# Margin comments on the logarithmic conductance of a rough-edged ribbon

**Where the tangent comes from.** Take a model carbon ribbon of width $W$ and length $L$ with an isotropic Fermi wavenumber $k_F$. A mode at angle $\theta$ to the axis advances $W/\tan\theta$ between edge encounters. Let $P$ be the backscattering strength per encounter and $\lambda_0$ the mean free path without edge scattering, both the same for all modes. Paths are measured along the axis, and the scattering rates are taken to add:

$$\frac1{\lambda(\theta)}=\frac1{\lambda_0}+\frac PW\tan\theta .$$

**Which average enters the conductance.** Hard walls select $\sin\theta_n=n/\nu$, with $\nu=k_FW/\pi$ and $n=1,\dots,\lfloor\nu\rfloor$. Give each mode the transmission $\lambda/(L+\lambda)$ and the degeneracy $g$. For $L\gg\lambda_0$, zero temperature and small bias, the Landauer formula becomes

$$G=\frac{ge^2}{h}\,\frac{\nu\bar\lambda}{L},\qquad \bar\lambda=\frac1\nu\sum_n\lambda(\theta_n).$$

The modes are evenly spaced in $\sin\theta$, so the continuum limit has the weight $\cos\theta\,d\theta$. With $\epsilon=W/(P\lambda_0)$,

$$\bar\lambda=\frac WP\,I(\epsilon),\qquad I(\epsilon)=\int_0^{\pi/2}\frac{\cos^2\theta\,d\theta}{\epsilon\cos\theta+\sin\theta}.$$

**The skipped integral.** Put $\tan\varphi=\epsilon$ and $u=\theta+\varphi$. The denominator becomes $\sqrt{1+\epsilon^2}\,\sin u$, and

$$\frac{\cos^2(u-\varphi)}{\sin u}=\frac{\cos^2\varphi}{\sin u}-\sin(u-2\varphi).$$

Integration from $\varphi$ to $\varphi+\pi/2$ gives

$$I=\frac{\operatorname{arsinh}\epsilon+\operatorname{arsinh}(1/\epsilon)}{(1+\epsilon^2)^{3/2}}-\frac{1-\epsilon}{1+\epsilon^2}=\ln\frac2\epsilon-1+2\epsilon+O(\epsilon^2\ln\epsilon).$$

To leading order for $W\ll P\lambda_0$, therefore,

$$\bar\lambda\simeq\frac WP\left[\ln\frac{2P\lambda_0}{W}-1\right].$$

The logarithm comes from grazing modes: the integrand behaves as $1/\theta$ for $\epsilon\ll\theta\ll1$, and bulk scattering cuts it off at $\theta\sim\epsilon$.

**The data.** Two unknowns require two widths. These values are made for the exercise, as rounded output of a calculation in the continuum limit:

| Ribbon $i$ | $W_i$ (nm) | $\bar\lambda_i$ (nm) |
|---|---|---|
| 1 | 20 | 72.9 |
| 2 | 40 | 119.4 |

Assume that the ribbons share $P$ and $\lambda_0$, that the widths carry no error, and that each $\bar\lambda_i$ has an independent relative standard error $\sigma$ of 1 %. Find $P$ and $\lambda_0$.

**A first inversion.** At leading order, $y=\bar\lambda/W$ is linear in $\ln W$ with slope $-1/P$. Hence

$$P\simeq\frac{\ln(W_2/W_1)}{y_1-y_2},\qquad \lambda_0\simeq\frac{W_1}{2P}\,e^{1+Py_1}.$$

The data give $y_1=3.645$ and $y_2=2.985$, so $P\simeq1.05$ and $\lambda_0\simeq1.19$ µm.

**Inversion with the full integral.** The prefactor $1/P$ cancels in the ratio

$$\frac{y_1}{y_2}=\frac{I(\epsilon_1)}{I(\epsilon_1W_2/W_1)},$$

which has the root $\epsilon_1=0.0202$. Then $P=I(\epsilon_1)/y_1=0.997$ and $\lambda_0=W_1/(P\epsilon_1)=0.994$ µm.

At these parameters the leading-order formula underestimates the two mean free paths by 1.0 % and 2.5 %. Yet inverting it overestimates $P$ by 5.3 % and $\lambda_0$ by 20 %.

The full integral and the two leading-order lines nearly coincide at the measured widths and separate only for wider ribbons. The plot shows $\bar\lambda/W$ against $W$ on a logarithmic axis, from both formulas with $P=0.997$ and $\lambda_0=0.994$ µm, and from the leading-order formula with its own fitted values $P=1.05$ and $\lambda_0=1.19$ µm. The slight shift and tilt that bring the straight line through the two data points account for the whole bias in the parameters.

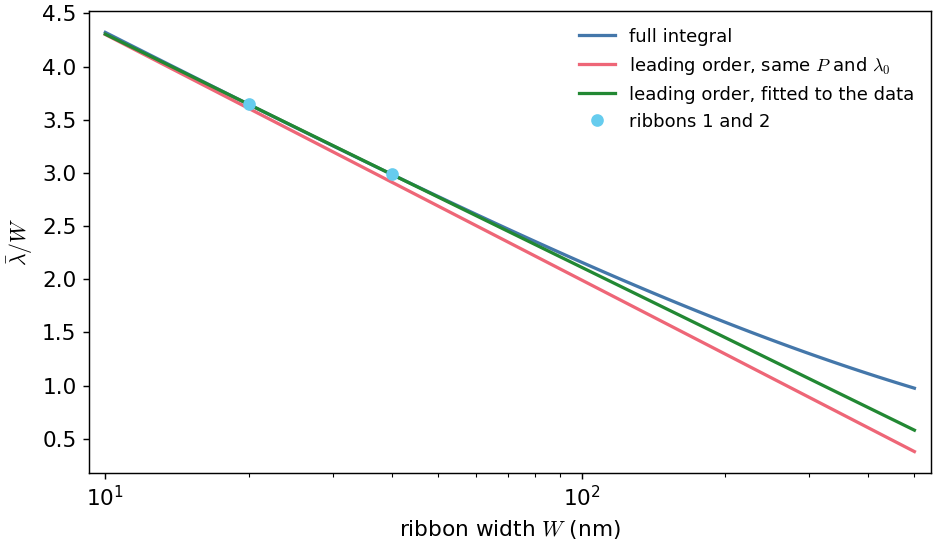

**Why small errors grow.** Define the sensitivity

$$s=-\frac{d\ln I}{d\ln\epsilon}=\frac\epsilon I\int_0^{\pi/2}\frac{\cos^3\theta\,d\theta}{(\epsilon\cos\theta+\sin\theta)^2}.$$

Write $\eta_i=\delta\bar\lambda_i/\bar\lambda_i$, $p=\delta P/P$ and $q=\delta\lambda_0/\lambda_0$. Since $\delta\epsilon/\epsilon=-p-q$, to first order

$$\eta_i=s_iq-(1-s_i)p .$$

Solving the two equations gives

$$p=\frac{s_1\eta_2-s_2\eta_1}{s_2-s_1},\qquad q=\frac{(1-s_1)\eta_2-(1-s_2)\eta_1}{s_2-s_1}.$$

Here $s_1=0.265$ and $s_2=0.313$, so the denominator is 0.0481. At leading order $s_i=1/B_i$ with $B_i=\ln(2/\epsilon_i)-1$, and

$$\frac1{s_2-s_1}\simeq\frac{B_1B_2}{\ln(W_2/W_1)}.$$

At a fixed width ratio, this amplifying factor grows as the square of the logarithm.

**The error bars.** Independent errors add in quadrature:

$$\frac{\sigma_P}{P}=\sigma\frac{\sqrt{s_1^2+s_2^2}}{s_2-s_1},\qquad \frac{\sigma_{\lambda_0}}{\lambda_0}=\sigma\frac{\sqrt{(1-s_1)^2+(1-s_2)^2}}{s_2-s_1}.$$

The result for the model ribbon is

$$P=1.00\pm0.09,\qquad \lambda_0=(0.99\pm0.21)\ \mu\text{m}.$$

The data were generated from the assumed values $P=1$ and $\lambda_0=1$ µm, which the inversion recovers within these errors.

A common calibration error, $\eta_1=\eta_2=\eta$, is not amplified: it gives $q=\eta$ and $p=-\eta$. If the second ribbon is instead made very wide, then $I\to1/\epsilon_2$, $s_2\to1$ and $q\to\eta_2$. The relative error of $P$ falls from 8.5 % to $\sigma\sqrt{1+s_1^2}/(1-s_1)$, which is 1.4 %.

**What “many modes” has to mean.** As a function of $\sin\theta$, $\lambda$ decreases from $\lambda_0$ to zero. Comparing upper and lower Riemann sums shows that the mode sum lies below the integral by at most $\lambda_0/\nu$, a relative amount $1/(\nu\epsilon I)$. A sufficient condition for the continuum limit is thus $\nu\gg1/(\epsilon I)$, which for ribbon 1 reads $\nu\gg13.6$.

An assumed $k_F$ of 1 nm$^{-1}$ gives that ribbon 6 modes and violates the condition. With the inferred parameters the sum is then 39.6 nm, against 72.9 nm for the integral. As $\lambda_0\to\infty$ the sum tends to the finite value 42.7 nm, because the lowest mode angle now cuts off the grazing contribution. Data from such a ribbon have to be inverted with the mode sum.